# Friction and the hop rate of a defect

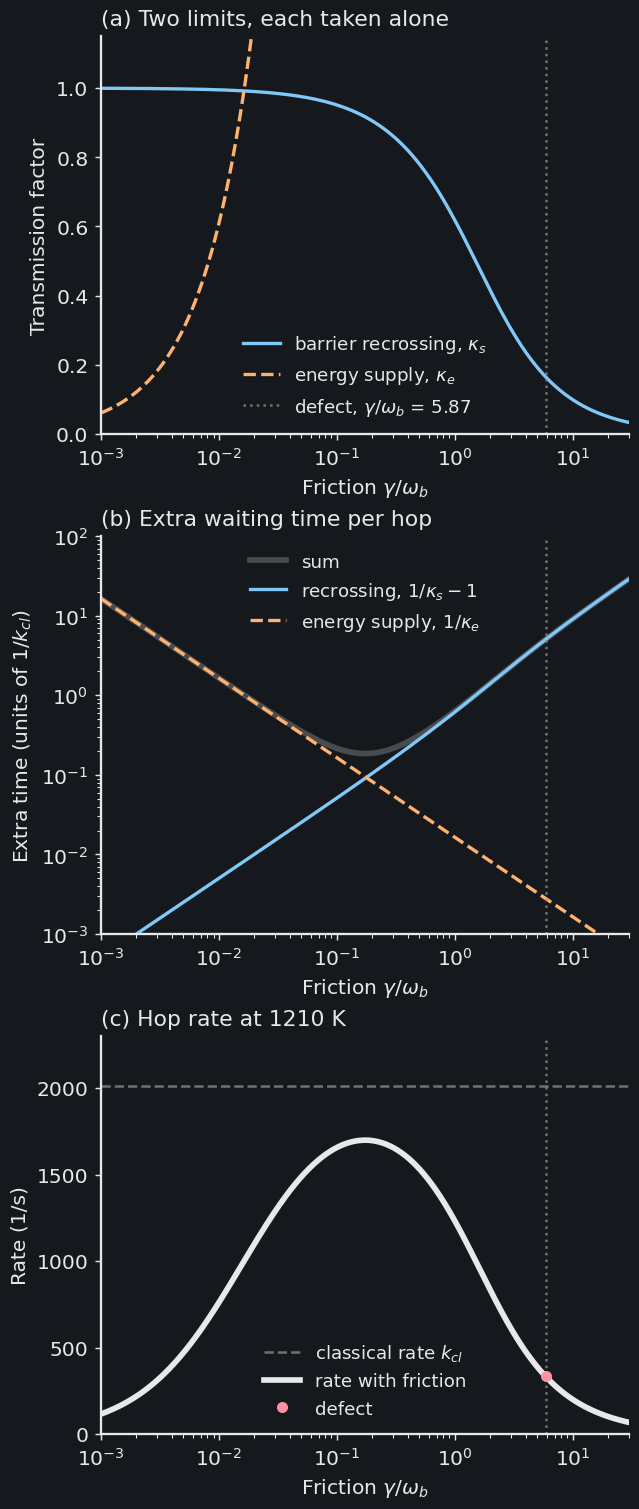

**Claim:** "Friction slows a hopping defect, so the less friction, the faster the hops."

The defect here is a model with parameters close to those of interstitial oxygen in silicon, treated by classical rate theory with friction. Here $\gamma$ is the friction rate and $\omega_b$ the frequency that describes the curvature of the barrier top.

**Panel (a)** separates two roles of friction. It makes the defect recross the barrier top (blue), but the same coupling to the lattice supplies the energy to climb (orange).

**Panel (b)** turns each role into a delay. The model joins the two limits by adding the delays to $1/k_{cl}$, the waiting time at the classical rate $k_{cl}$, which assumes no recrossing and ample energy supply. At its lowest, the grey sum is about 0.2, so the best rate is about $k_{cl}/1.2$.

**Panel (c)** shows where the claim stops. From the pink point, less friction does speed up the hops, but only as far as the friction at which the blue and orange lines cross in (b). Beyond it, energy arrives too slowly. Go left from the pink point at constant height until you meet the curve again, near $\gamma/\omega_b = 0.003$: friction has fallen about 2000-fold, and the hop rate is unchanged.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
